# Relayed nuclear polarisation of a particle from its surface

When the nuclear spins at the surface of a solid are held at a high polarisation, exchange of spin states between neighbours carries that polarisation inward, while spin–lattice relaxation removes it throughout the volume. The balance of the two processes sets the mean polarisation of the body, and with it the nuclear magnetic resonance (NMR) signal. For a sphere or a slab, the fraction of the surface excess over thermal polarisation that the whole body acquires in the steady state is a function of one number: the ratio of the body's size to the distance that polarisation diffuses before it relaxes.

## 1. Conventions and premises

Each nucleus has spin 1/2 and a positive gyromagnetic ratio $\gamma$. In a static magnetic field $B$ it has two levels separated by $\hbar\gamma B$, and "up" denotes the lower one. The **polarisation** of a nucleus is the probability of up minus the probability of down. At temperature $T$ the Boltzmann law makes up more probable than down by the factor $e^{b}$, with $b=\hbar\gamma B/(k_BT)$, so the thermal polarisation is

$$P_0=\frac{e^{b}-1}{e^{b}+1}=\tanh\frac{\hbar\gamma B}{2k_BT}. \tag{1}$$

The **enhancement** at a point with polarisation $P$ is $\varepsilon=P/P_0$, so $\varepsilon=1$ means thermal equilibrium. The symbol $\varepsilon_0$ denotes the enhancement at the surface, not a permittivity. It may have either sign, subject to $|\varepsilon_0|P_0\le1$.

The model rests on six premises.

1. **Lattice.** Identical nuclei occupy a simple cubic lattice of spacing $s$.
2. **Exchange.** Two nearest neighbours with opposite spins swap their states at a rate $W$. This flip-flop leaves their total energy in the field unchanged. It is treated as a random process with the same rate in both directions and on every bond.
3. **Relaxation.** Each spin also flips by itself, from down to up at a rate $w_+$ and from up to down at a rate $w_-$. These rates are the same at every site and obey $w_+/w_-=e^{b}$.
4. **Source.** The body is in thermal equilibrium until $t=0$. From then on, dynamic nuclear polarisation (transfer of polarisation from microwave-driven electron spins outside the body) holds the entire surface at $\varepsilon_0P_0$, whatever flux the interior draws. There is no source inside.
5. **Continuum.** The polarisation changes little from one site to the next, so it can be replaced by a smooth function whose Taylor expansion is cut after the second order.
6. **Signal.** Every nucleus contributes to the NMR signal in proportion to its polarisation and with the same weight. The reference signal is that of the same body at $P_0$.

By premises 1 and 6, the ratio of the enhanced signal to the reference signal is the volume average of the enhancement, written $\bar\varepsilon$. This is the quantity to be found.

## 2. From spin flips to a diffusion equation

### Exchange

Let $n_i$ be the probability that spin $i$ is up, so that its polarisation is $p_i=2n_i-1$. For a neighbouring pair $i,j$, write $\Pr(\uparrow\downarrow)$ for the probability that $i$ is up and $j$ is down, and likewise for the other three states. A swap raises spin $i$ when the pair is in the state $\downarrow\uparrow$ and lowers it when the pair is in the state $\uparrow\downarrow$. This bond therefore contributes

$$\frac{dn_i}{dt}=W\left[\Pr(\downarrow\uparrow)-\Pr(\uparrow\downarrow)\right].$$

Now $n_j=\Pr(\uparrow\uparrow)+\Pr(\downarrow\uparrow)$ and $n_i=\Pr(\uparrow\uparrow)+\Pr(\uparrow\downarrow)$. The common term cancels in the difference, so the bracket equals $n_j-n_i$ whether or not the two spins are correlated. In terms of polarisations, the bond contributes $W(p_j-p_i)$ to $dp_i/dt$.

### Relaxation

Premise 3 contributes $dn_i/dt=w_+(1-n_i)-w_-n_i$. Substituting $n_i=(1+p_i)/2$ gives

$$\frac{dp_i}{dt}=(w_+-w_-)-(w_++w_-)\,p_i=-\frac{p_i-P_0}{T_1}.$$

The last form defines the **spin–lattice relaxation time** by $1/T_1=w_++w_-$. It also uses $(w_+-w_-)/(w_++w_-)=P_0$, which follows from $w_+/w_-=e^b$ and equation (1).

### The continuum equation

Adding relaxation to the exchange with the six nearest neighbours gives

$$\frac{dp_i}{dt}=W\sum_{j}(p_j-p_i)-\frac{p_i-P_0}{T_1}. \tag{2}$$

Replace $p_i$ by a smooth function $P$ of position. For the two neighbours along one cube axis, with coordinate $z$, the odd terms of the Taylor expansions cancel:

$$P(z+s)+P(z-s)-2P(z)=s^2\frac{\partial^2P}{\partial z^2}+\frac{s^4}{12}\frac{\partial^4P}{\partial z^4}+\dots$$

Premise 5 keeps the first term on the right. The three axes together give $s^2\nabla^2P$, and equation (2) becomes

$$\frac{\partial P}{\partial t}=D\,\nabla^2P-\frac{P-P_0}{T_1},\qquad D=Ws^2. \tag{3}$$

The constant $D$ is the **spin diffusion coefficient**. The nuclei stay on their sites; what moves is their polarisation, with flux density $-D\nabla P$.

## 3. The steady-state problem

For $\varepsilon_0\ne1$, define the normalised excess polarisation

$$u=\frac{P-P_0}{(\varepsilon_0-1)P_0}=\frac{\varepsilon-1}{\varepsilon_0-1}.$$

Equation (3) is linear in $P-P_0$, so with premise 4 it becomes

$$\frac{\partial u}{\partial t}=D\,\nabla^2u-\frac{u}{T_1}, \tag{4}$$

with $u=1$ on the surface and $u=0$ inside at $t=0$. Neither $\varepsilon_0$ nor $P_0$ appears in this problem. Setting the time derivative to zero gives the equation for the steady profile $u_s$:

$$\nabla^2u_s=\frac{u_s}{L^2},\qquad L=\sqrt{DT_1}. \tag{5}$$

The length $L$ is the **spin diffusion length**. Let $f$ be the volume average of $u_s$, called the **relay factor**. Averaging $\varepsilon=1+(\varepsilon_0-1)u_s$ over the body gives

$$\bar\varepsilon=1+(\varepsilon_0-1)f. \tag{6}$$

The factor multiplies $\varepsilon_0-1$ because relaxation drives the polarisation toward $P_0$: a region that the relay does not reach still contributes its thermal signal.

### The steady state is unique and is reached

Let $u$ be any solution of equation (4) with $u=1$ on the surface. The deficit $v=u_s-u$ obeys the same equation and vanishes on the surface. Multiply its equation by $2v$ and integrate over the body, taking the integrals per unit area in the case of a slab. By Green's first identity, the integral of $v\nabla^2v$ is a surface term, which is zero because $v=0$ there, minus the integral of $|\nabla v|^2$. Hence

$$\frac{d}{dt}\int v^2\,dV=-2D\int|\nabla v|^2\,dV-\frac{2}{T_1}\int v^2\,dV\le-\frac{2}{T_1}\int v^2\,dV.$$

The root-mean-square deficit therefore decays at least as fast as $e^{-t/T_1}$. If $u$ is itself steady, the left side is zero, which forces $v=0$. Any regular solution of equation (5) that meets the boundary condition is thus the steady state, and we may look for one with the symmetry of the body.

## 4. The sphere

Take a sphere of radius $R$, let $r$ be the distance from its centre, and define

$$x=\frac{R}{L}=\frac{R}{\sqrt{DT_1}}.$$

For a spherically symmetric function, the Laplacian is

$$\nabla^2u_s=\frac{d^2u_s}{dr^2}+\frac2r\frac{du_s}{dr}=\frac1r\frac{d^2(ru_s)}{dr^2}.$$

Equation (5) then says that the second derivative of $ru_s$ equals $ru_s/L^2$. The general solution is

$$ru_s=C_1\sinh(r/L)+C_2\cosh(r/L).$$

A term with $C_2\ne0$ would make $u_s$ diverge as $C_2/r$ at the centre, and a polarisation is bounded, so $C_2=0$. The surface condition $u_s(R)=1$ gives $C_1=R/\sinh x$. The profile is

$$u_s(r)=\frac{R}{r}\,\frac{\sinh(r/L)}{\sinh x}. \tag{7}$$

As $r\to0$, $\sinh(r/L)/r$ tends to $1/L$, so the enhancement at the centre is

$$\varepsilon_c=1+(\varepsilon_0-1)\frac{x}{\sinh x}. \tag{8}$$

To average the profile, weight each shell by its volume $4\pi r^2dr$ and divide by $4\pi R^3/3$. With the substitution $y=r/L$,

$$f_{\rm sph}=\frac{3}{R^3}\int_0^Ru_s\,r^2\,dr=\frac{3}{x^2\sinh x}\int_0^xy\sinh y\,dy.$$

Integration by parts gives

$$\int_0^xy\sinh y\,dy=x\cosh x-\int_0^x\cosh y\,dy=x\cosh x-\sinh x.$$

Dividing by $\sinh x$ and using equation (6) gives the result for the sphere:

$$\boxed{\;\bar\varepsilon=1+(\varepsilon_0-1)f_{\rm sph},\qquad f_{\rm sph}=\frac{3\,(x\coth x-1)}{x^2}\;} \tag{9}$$

## 5. The slab and the supported film

Take a laterally unbounded slab occupying $-R\le z\le R$, with both faces held at $\varepsilon_0$. Here $R$ is the **half-thickness**, and again $x=R/L$. Equation (5) becomes $d^2u_s/dz^2=u_s/L^2$, whose solutions are combinations of $\cosh(z/L)$ and $\sinh(z/L)$. Equal values at the two faces remove the odd function, and $u_s(R)=1$ fixes the amplitude of the even one:

$$u_s(z)=\frac{\cosh(z/L)}{\cosh x}. \tag{10}$$

All planes have equal weight in the average, so

$$f_{\rm slab}=\frac1R\int_0^R\frac{\cosh(z/L)}{\cosh x}\,dz=\frac{L\sinh x}{R\cosh x},$$

and the result for the slab is

$$\boxed{\;\bar\varepsilon=1+(\varepsilon_0-1)f_{\rm slab},\qquad f_{\rm slab}=\frac{\tanh x}{x}\;} \tag{11}$$

The profile (10) has zero slope at $z=0$, so no polarisation crosses the mid-plane. Its upper half therefore also solves the problem of a film of **full thickness** $R$, polarised at its top face and lying on a substrate that exchanges no polarisation with it. The uniqueness proof carries over, because the surface term in Green's identity also vanishes where the normal derivative of $v$ is zero. Equation (11) thus covers a layer on a wafer under that boundary condition.

## 6. The flux that the source must supply

Integrate equation (5) over a body of volume $V$ and surface area $A$. The divergence theorem turns the left side into $A$ times the outward derivative $u_s'(R)$, which is uniform over the surface in both geometries. The right side is $Vf/L^2$. Therefore

$$f=L^2\,\frac{A}{V}\,u_s'(R). \tag{12}$$

This states that the inflow through the surface equals the loss by relaxation in the volume. For the sphere, $A/V=3/R$, and differentiating equation (7) gives $u_s'(R)=(x\coth x-1)/R$, which reproduces equation (9). For the slab, $A/V=1/R$ and $u_s'(R)=(\tanh x)/L$, which reproduces equation (11).

A body of $N$ nuclei has $N(1+\bar\varepsilon P_0)/2$ up spins, which is $N(\bar\varepsilon-1)P_0/2$ more than at equilibrium. This excess relaxes at the rate $1/T_1$. To maintain it, the source must deliver a net number of down-to-up flips per unit time equal to

$$\Phi=\frac{NP_0\,(\varepsilon_0-1)f}{2T_1}. \tag{13}$$

Premise 4 requires a source that can supply this rate with the surface still at $\varepsilon_0$.

## 7. Small and large bodies

**Small bodies, $x\ll1$.** Insert the series $x\coth x=1+x^2/3-x^4/45+2x^6/945-\dots$ and $\tanh x=x-x^3/3+2x^5/15-\dots$ into equations (9) and (11):

$$f_{\rm sph}=1-\frac{x^2}{15}+\frac{2x^4}{315}-\dots,\qquad f_{\rm slab}=1-\frac{x^2}{3}+\frac{2x^4}{15}-\dots \tag{14}$$

Both factors tend to 1, so the whole body takes on the surface enhancement. The shortfall is governed by $x^2=(R^2/D)/T_1$, the ratio of the diffusion time $R^2/D$ to the relaxation time. To leading order it is five times larger for the slab than for a sphere with the same $R$.

**Large bodies, $x\gg1$.** The identities $\coth x=1+2/(e^{2x}-1)$ and $\tanh x=1-2/(e^{2x}+1)$ give

$$f_{\rm sph}=\frac3x-\frac3{x^2}+\frac{6}{x\,(e^{2x}-1)},\qquad f_{\rm slab}=\frac1x-\frac{2}{x\,(e^{2x}+1)}. \tag{15}$$

The leading terms are $3L/R$ and $L/R$, and both equal $LA/V$. A large body therefore carries the same excess polarisation as a fully enhanced surface layer of thickness $L$ around a thermal interior. In this limit $\bar\varepsilon-1$ is proportional to $\sqrt{DT_1}/R$: halving the size gains as much as multiplying $T_1$ by four.

A single bend takes each relay factor from its plateau at 1 onto a line of slope $-1$ when equations (9) and (11) are plotted against $x=R/L$ on logarithmic axes, with the sphere ending a factor of 3 above the slab. The small-body and large-body limits, also drawn, meet where $LA/V=1$, at $x=3$ for the sphere and $x=1$ for the slab. They overestimate $f$ most at these points, where the full results are $f_{\rm sph}$ = 0.67 and $f_{\rm slab}$ = 0.76.

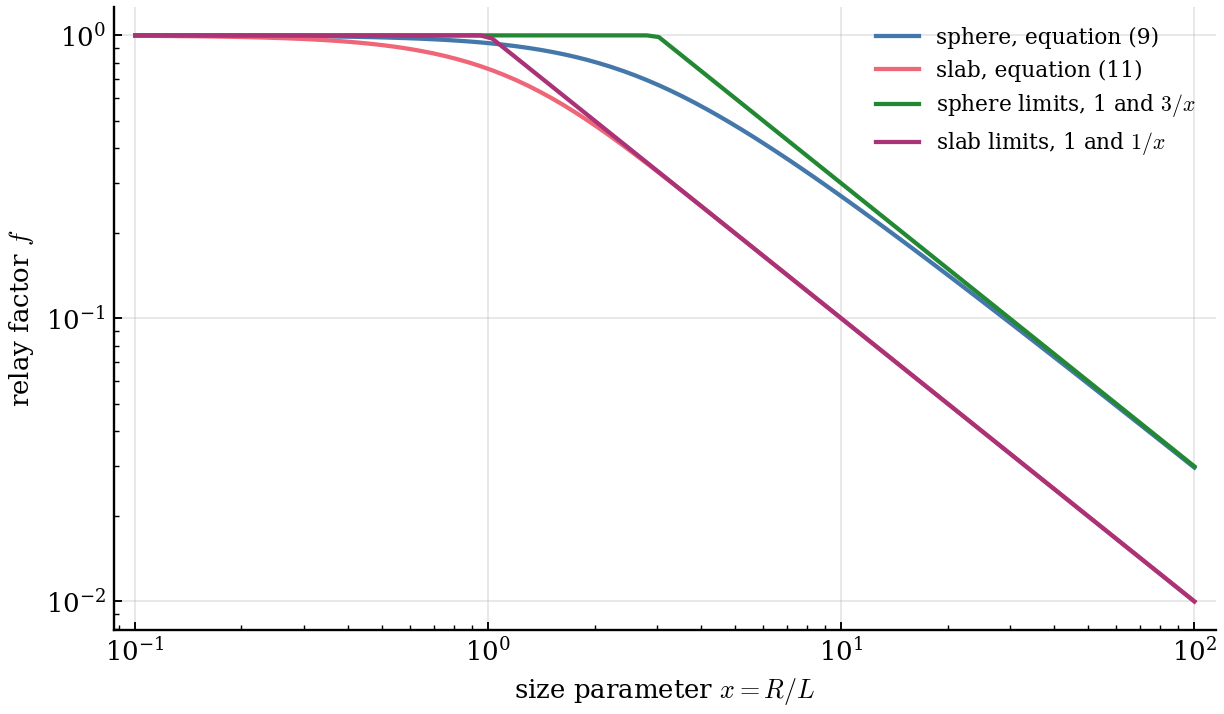

## 8. The time needed to reach the steady state

For the sphere, put $\rho=r/R$. The deficit $v=u_s-u$ obeys equation (4), so the form of the Laplacian in Section 4 gives

$$\frac{\partial(\rho v)}{\partial t}=\frac{D}{R^2}\frac{\partial^2(\rho v)}{\partial\rho^2}-\frac{\rho v}{T_1}.$$

The product $\rho v$ vanishes at $\rho=0$ and at $\rho=1$. It can be expanded in the functions $\sin k_n\rho$, with $k_n=n\pi$ and $n=1,2,\dots$ Substitution shows that each term decays exponentially:

$$\rho v=\sum_{n=1}^\infty c_n\,e^{-\lambda_nt}\sin k_n\rho,\qquad \lambda_n=\frac1{T_1}+\frac{Dk_n^2}{R^2}=\frac{1+k_n^2/x^2}{T_1}. \tag{16}$$

At $t=0$ the deficit equals $u_s$, so $\rho v=\sinh(x\rho)/\sinh x$. The Fourier coefficients are $c_n=2I_n/\sinh x$, where $I_n=\int_0^1\sinh(x\rho)\sin(k_n\rho)\,d\rho$. Two integrations by parts give

$$I_n=\frac{(-1)^{n+1}\sinh x}{k_n}-\frac{x^2}{k_n^2}I_n,\qquad\text{so}\qquad c_n=\frac{2(-1)^{n+1}k_n}{x^2+k_n^2}.$$

The volume average of $\sin(k_n\rho)/\rho$ is $3\int_0^1\rho\sin(k_n\rho)\,d\rho=3(-1)^{n+1}/k_n$. A Fourier series that converges in the mean square may be integrated term by term, so mode $n$ contributes $6e^{-\lambda_nt}/(x^2+k_n^2)$ to the mean deficit.

For the slab, the even modes that vanish at the faces are $\cos(k_nz/R)$, now with $k_n=(n-\tfrac12)\pi$. Their decay rates have the form given in equation (16). The same two integrations by parts, applied to the profile (10), give the same expression for $c_n$ in terms of the new $k_n$, and the average of each mode is $(-1)^{n+1}/k_n$. With $g=6$ for the sphere and $g=2$ for the slab, the volume average $\bar u$ of $u$ obeys

$$f-\bar u(t)=\sum_{n=1}^\infty\frac{g\,e^{-\lambda_nt}}{x^2+k_n^2},\qquad f=\sum_{n=1}^\infty\frac{g}{x^2+k_n^2}. \tag{17}$$

The second equation is the first at $t=0$, where $\bar u=0$. Three consequences follow.

**The build-up has a bound.** All terms are positive and $\lambda_1$ is the smallest rate, so

$$0\le\frac{f-\bar u(t)}{f}\le e^{-t/\tau},\qquad \tau=\frac1{\lambda_1}=\frac{T_1}{1+k_1^2/x^2}. \tag{18}$$

Here $k_1=\pi$ for the sphere and $k_1=\pi/2$ for the slab. The steady-state results apply for $t\gg\tau$, and $\tau$ is shorter than $T_1$.

**The relay factor falls with size.** Each term of the series for $f$ decreases as $x$ grows. Together with the limits in Section 7, this shows that $f$ falls strictly from 1 to 0, so $\bar\varepsilon$ lies between 1 and $\varepsilon_0$.

**The result can be inverted.** Known values of $\bar\varepsilon$ and $\varepsilon_0$ give $f=(\bar\varepsilon-1)/(\varepsilon_0-1)$, and hence a unique $x$. This yields $R$ if $L$ is known, or $L$ if $R$ is known. The steady state contains $D$ and $T_1$ through their product; adding the build-up time separates them, since $T_1=\tau(1+k_1^2/x^2)$ and $D=L^2/T_1$.

## 9. The lattice solution for a slab

For a slab with faces normal to a cube axis, equation (2) can be solved without premise 5. Number the lattice planes $m=-M,\dots,M$, so that $R=Ms$, and hold the two outer planes at $u=1$. Neighbours within a plane have equal polarisation and contribute nothing. Since $L^2=Ws^2T_1$, the steady state obeys

$$u_{m+1}+u_{m-1}-2u_m=\frac{s^2}{L^2}\,u_m.$$

Try $u_m=\cosh(\kappa m)/\cosh(\kappa M)$. The left side becomes $2(\cosh\kappa-1)u_m=4\sinh^2(\kappa/2)\,u_m$, so the equation holds if $\sinh(\kappa/2)=\eta$, where $\eta=s/(2L)$.

Summing the two geometric series in $\cosh\kappa m$ gives

$$\sum_{m=-M}^{M}\cosh\kappa m=\sinh(\kappa M)\coth(\kappa/2)+\cosh\kappa M.$$

Count each outer plane with weight 1/2, so that the total weight $2M$ matches the thickness $2R$. This removes the last term. With $\tanh(\kappa/2)=\eta/\sqrt{1+\eta^2}$ and $x=2M\eta$, the lattice average is

$$f_{\rm lat}=\frac{\tanh\kappa M}{2M\tanh(\kappa/2)}=\sqrt{1+\eta^2}\;\frac{\tanh\kappa M}{x}. \tag{19}$$

Because $\eta-\eta^3/6\le\operatorname{arsinh}\eta\le\eta$, the argument $\kappa M$ lies between $x(1-\eta^2/6)$ and $x$. The hyperbolic tangent is increasing and concave for positive arguments, so $\tanh(\kappa M)/\tanh x$ lies between $1-\eta^2/6$ and 1. The square root lies between 1 and $1+\eta^2/2$. Multiplying these bounds gives

$$1-\frac{s^2}{24L^2}\le\frac{f_{\rm lat}}{f_{\rm slab}}\le1+\frac{s^2}{8L^2}. \tag{20}$$

With the outer planes counted at half weight, the lattice average $f_{\rm lat}$ therefore differs from $f_{\rm slab}$ by a relative amount of at most $s^2/(8L^2)=1/(8WT_1)$. This bound is small when the flip-flop rate is large compared with the relaxation rate.

## 10. Numerical illustration: ¹⁹F in a CaF₂ nanoparticle

CaF₂ has the fluorite structure with lattice constant $a$ = 5.466 Å (compiled value, Råsander 2015), which we use without a temperature correction. In this structure the eight anion sites of the cubic cell form a simple cubic lattice, so $s=a/2$ = 0.273 nm. Take a sphere of radius $R$ = 50 nm in a field of 10 T at 100 K.

Each anion site is modelled as carrying a spin-1/2 ¹⁹F nucleus. The four parameters below are assumed, and the results that depend on them belong to the model, not to the material.

| Assumed parameter | Value |
|---|---|
| Gyromagnetic ratio, $\gamma/2\pi$ | 40 MHz/T |
| Flip-flop rate, $W$ | 5000 s⁻¹ |
| Relaxation time, $T_1$ | 2 s |
| Surface enhancement, $\varepsilon_0$ | 100 |

**Transport.** Equation (3) gives $D$ = 373 nm²/s, and equation (5) gives $L$ = 27.3 nm. The size parameter is $x$ = 1.83.

**Enhancement.** Equation (9) gives $f_{\rm sph}$ = 0.830 and a mean enhancement $\bar\varepsilon$ = **83.2**. At the centre, equation (8) gives $\varepsilon_c$ = 60.7. The thermal polarisation from equation (1) is 0.00960 %, and the relay raises the mean polarisation to 0.798 %.

**Supply and timing.** The particle contains $N=4\pi R^3/(3s^3)$ = 2.56 × 10⁷ fluorine nuclei, and by equation (13) the source must deliver 5.06 × 10⁴ net flips per second. Equation (18) gives $\tau$ = 0.506 s. After $5\tau$ = 2.53 s, the mean excess polarisation is within 0.67 % of its steady value.

**The same material as a film.** A supported film of thickness 50 nm with the same parameters has $f_{\rm slab}$ = 0.519 and $\bar\varepsilon$ = 52.4. For the nearest whole number of lattice spacings, $M$ = 183, equation (19) exceeds equation (11) at the same thickness by a relative amount 1.2 × 10⁻⁵, within the bound 1.25 × 10⁻⁵ of equation (20).

**Dependence on size.** Changing $R$ with the other parameters fixed gives the following values.

| $R$ (nm) | $x$ | $f_{\rm sph}$ | $\bar\varepsilon$, sphere | $\bar\varepsilon$, slab |
|---|---|---|---|---|
| 10 | 0.366 | 0.991 | 99.1 | 95.8 |
| 50 | 1.83 | 0.830 | 83.2 | 52.4 |
| 100 | 3.66 | 0.597 | 60.1 | 28.0 |
| 250 | 9.15 | 0.292 | 29.9 | 11.8 |

At each listed size the sphere has the larger mean enhancement. Solving $f_{\rm sph}=1/2$ gives $x$ = 4.73. Since the relay factor falls strictly with size, a model particle retains at least half of the surface excess $\varepsilon_0-1$ for radii up to 129 nm.